Stoney equation for a surface stress difference: comments in the margin

The result
A plate of thickness t whose faces differ in isotropic surface stress by Δf bends into a spherical cap:
κ = 6(1 − ν)Δf/(E t²), δ = κL²/2 = 3(1 − ν)L²Δf/(E t²).
For a cubic (001) plate, E/(1 − ν) is M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Comment 1, on the symbols and premises
The z axis points from the mid-plane to the upper face, where growth takes place. The faces lie at z = ±t/2. Surface stress f is a force per length, positive when tensile, and Δf = f(upper) − f(lower). The height of the mid-plane is w(x, y), and κ = ∂²w/∂x² is positive when the upper face is concave. The deflection δ is the height of the free end at distance L from the held end, positive towards the upper side.
The premises are linear elasticity, small slopes, a thin plate with σzz = 0 and free edges, and surface stresses that do not change with strain. The plate is flat before growth, with equal surface stresses on its faces. The holder keeps the tangent plane horizontal at one point and leaves the curvature across the strip free. The stress of the grown layer, integrated over its thickness, counts as part of f(upper); the layer's own stiffness is left out.

Comment 2, on the moduli of a (001) plate
Let x and y run along [100] and [010]. The condition σzz = 0 gives εzz = −(C₁₂/C₁₁)(εxx + εyy). Inserting this into Hooke's law leaves
σxx = B₁₁εxx + B₁₂εyy, σyy = B₁₂εxx + B₁₁εyy, σxy = 2C₄₄εxy,
with B₁₁ = C₁₁ − C₁₂²/C₁₁ and B₁₂ = C₁₂ − C₁₂²/C₁₁.
Equal strains εxx = εyy = ε give σxx = σyy = Mε, with M = B₁₁ + B₁₂. This M is the biaxial modulus.
A pull along [100] with σyy = 0 gives instead Young's modulus E₁₀₀ = B₁₁ − B₁₂²/B₁₁.
A pull σ along [110] has the components σxx = σyy = σxy = σ/2. The strain along the pull is (εxx + εyy)/2 + εxy = σ/(2M) + σ/(4C₄₄), so 1/E₁₁₀ = 1/(2M) + 1/(4C₄₄).
For Si, the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018) give M = 180 GPa, E₁₀₀ = 130 GPa and E₁₁₀ = 169 GPa.

Comment 3, a WRONG attempt: E in place of the biaxial modulus
The exercise takes a Si(001) strip with t = 100 µm and L = 20 mm, its long axis along [100]. After one monolayer of Ge on the upper face, the given reading is δ = −600 nm. This is a made-up reading, so the value of Δf belongs to the exercise. The change in surface stress is taken as isotropic.
The wrong argument runs as follows.
(W1) The strip is long, so its bending stress is σxx = E₁₀₀εxx.
(W2) With the bending strain εxx = −κz, the balance of moments is E₁₀₀κt³/12 = tΔf/2.
(W3) Hence κ = 6Δf/(E₁₀₀t²) and Δf = E₁₀₀t²δ/(3L²).
(W4) The reading gives Δf = −0.650 N/m. This value is wrong.

Comment 4, on the symptom
Apply the same recipe to a round (001) disc under one isotropic Δf. Along [100] it predicts the curvature 6Δf/(E₁₀₀t²), and along [110] it predicts 6Δf/(E₁₁₀t²). The first is 1.30 times the second.
Symmetry forbids this. A quarter turn about the surface normal maps the elastic plate and the isotropic load onto themselves. The curvature is a symmetric tensor in the plane, and such a tensor is unchanged by a quarter turn only if it is a multiple of the unit tensor. The curvature must therefore be the same along [100] and [110].

Comment 5, on the faulty line
The fault is in W1. The relation σxx = E₁₀₀εxx requires σyy = 0. But the surface stress also pulls along y, and the balance of moments for that direction reads
∫σyy z dz + tΔf/2 = 0.
With Δf ≠ 0, σyy cannot vanish throughout the thickness. The length of the strip does not enter this balance.

Comment 6, the mended derivation
Bending gives the strains εxx = ex − zκx and εyy = ey − zκy, where ex and ey are the mid-plane strains. The sum of the two surface stresses fixes ex and ey through the balance of forces. These uniform strains drop out of the moments because ∫z dz = 0 between −t/2 and t/2.
With ∫z² dz = t³/12, the two balances of moments are
(t³/12)(B₁₁κx + B₁₂κy) = tΔf/2,
(t³/12)(B₁₂κx + B₁₁κy) = tΔf/2.
Their difference gives (B₁₁ − B₁₂)(κx − κy) = 0. Since B₁₁ − B₁₂ = C₁₁ − C₁₂ is positive for Si, κx = κy = κ. An isotropic surface stress has no shear component, so the twisting moment, which is proportional to C₄₄ ∂²w/∂x∂y, must vanish, and with it the twist. The shape is therefore spherical. Either balance now yields
κ = 6Δf/(M t²).
For an elastically isotropic plate, B₁₁ = E/(1 − ν²) and B₁₂ = νE/(1 − ν²). Their sum is E/(1 − ν), which returns the first formula of the result.

Comment 7, on the factor in the deflection
With w = 0 and zero slope at the held point, the slope at distance x is κx. Integrating from 0 to L gives δ = κL²/2 = 3L²Δf/(M t²). Solved for the stress difference, this is
Δf = M t²δ/(3L²).

Comment 8, on why a narrow strip needs M as well
In the spherical solution, the moment of the bulk stress cancels that of the surface stresses at every point and for both directions, and the forces cancel too. Every cut normal to the plate is then free of net force and net moment. A new edge can be made along any such cut without changing the curvature, so within the thin-plate premises the width of the strip does not appear.

Comment 9, on the direction of the strip
Adding the first two stress relations of comment 2 gives σxx + σyy = M(εxx + εyy). Both sums are unchanged by a rotation of the axes in the plane. For a pull σ along any direction in the plane, the stress sum is σ and the strain sum is (1 − ν)σ/E, where E and the in-plane Poisson ratio ν belong to that direction. Hence E/(1 − ν) = M for every direction in the (001) plane, although E and ν each depend on it.

The modulus, Young's E or the biaxial M, is plotted against the direction of the strip's long axis for Si(001), with C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa held fixed. E rises from 130 GPa along [100] to 169 GPa along [110] and falls back towards [010], while M stays at 180 GPa. The gap between the curves, as a fraction of M, is the Poisson ratio ν for that direction.

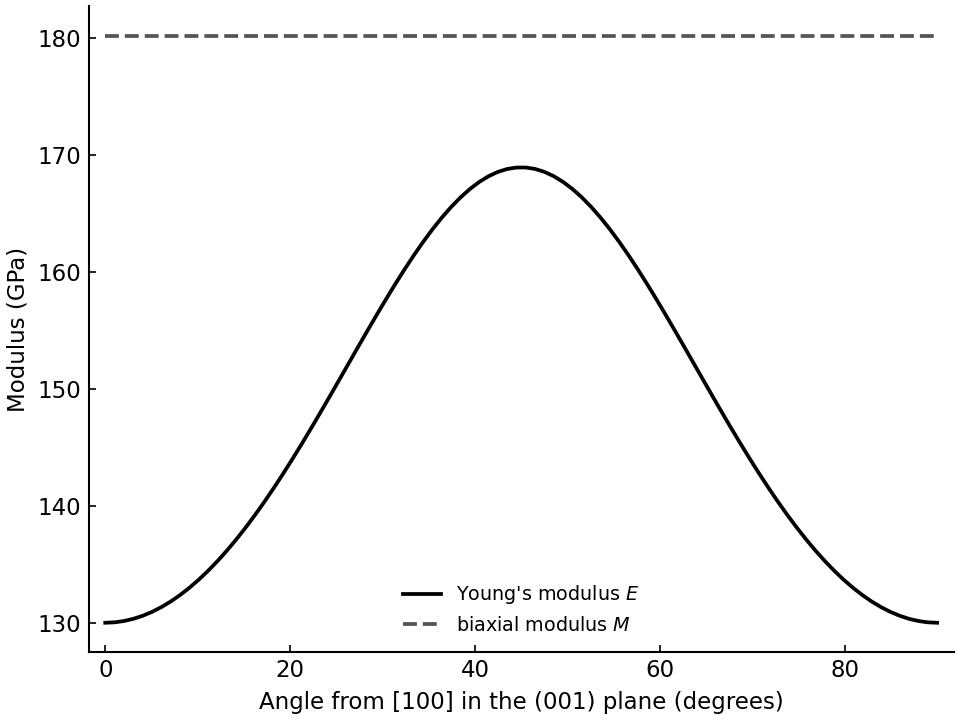

Comment 10, on the size of the error
The mended formula turns the same reading into Δf = −0.901 N/m. The negative sign means that growth has made the upper face more compressive and convex.

Strip along [100]: the slip gives −0.650 N/m, too small in magnitude by 27.9 %.
Strip along [110], same reading: the slip gives −0.845 N/m, too small in magnitude by 6.25 %.

By comment 9, the ratio of wrong to right is E/M = 1 − ν, so the relative error equals the Poisson ratio for the strip's direction. In the reverse task, where Δf is known and δ is sought, the slip makes the deflection of the [100] strip too large by the factor M/E₁₀₀ = 1.39.